# Finding an ejection angle from a phase shift

A 5 MeV proton captures an electron in two classical collisions: it ejects the electron, then a fixed nucleus turns the electron to travel alongside it. The model atom binds its electron by 25 eV. The electron's initial speed $w$ is fixed; only its direction $a$ in the collision plane varies, and the ejection angle with it. The curves hide $\phi$, the ejection angle to the beam for an electron initially at rest.

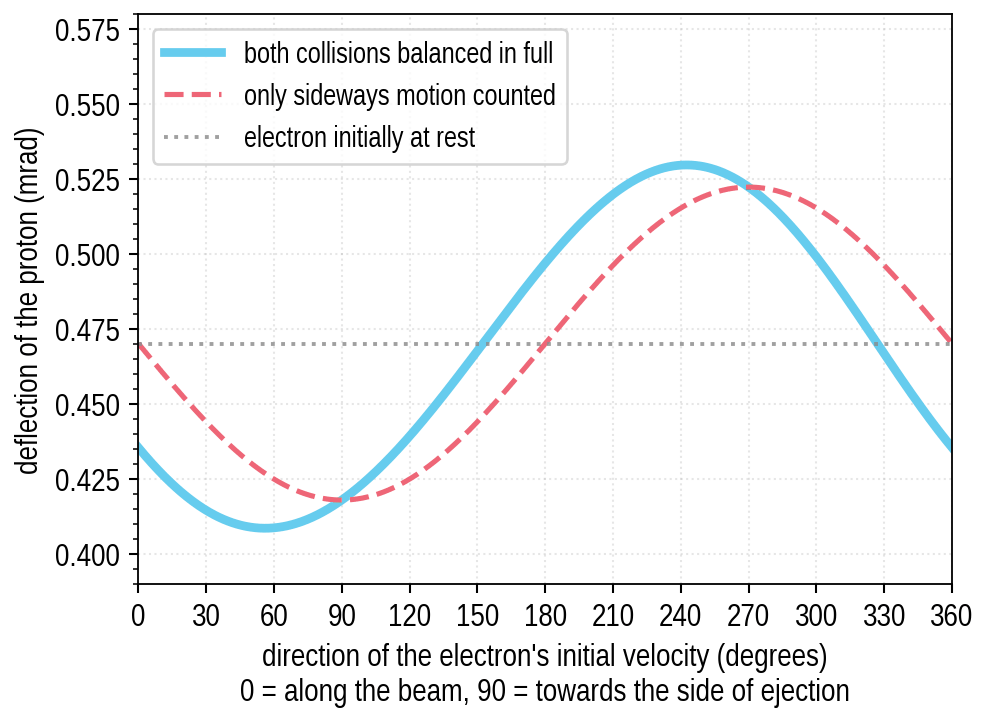

**1. Link shape to angle.** The electron must leave the first collision at nearly the proton's speed $V$. Initial forward motion therefore tilts its exit velocity towards the beam, reducing the sideways kick. With $\mu$ the electron-to-proton mass ratio, the deflection changes, to first order in $w/V$, by

$$\Delta\theta=-\mu\frac{w}{V}\left(\sin a+\cot\phi\cos a\right)=-\mu\frac{w}{V}\,\frac{\cos(a-\phi)}{\sin\phi}.$$

The trough belongs at $a=\phi$, the crest half a turn later.

**2. Read the phase.** Find the blue trough and crest. Subtract 180° from the crest's position and average the result with the trough's. Averaging cancels the leading distortion of the cosine. This is your $\phi$.

**3. Check with the heights.** The dashed curve keeps only the $\sin a$ term, so its height range divided by the blue one is $\sin\phi$:

$$\frac{0.522-0.418}{0.530-0.409}\approx0.86,$$

giving $\phi\approx59^\circ$. Your horizontal reading should agree within a degree or two.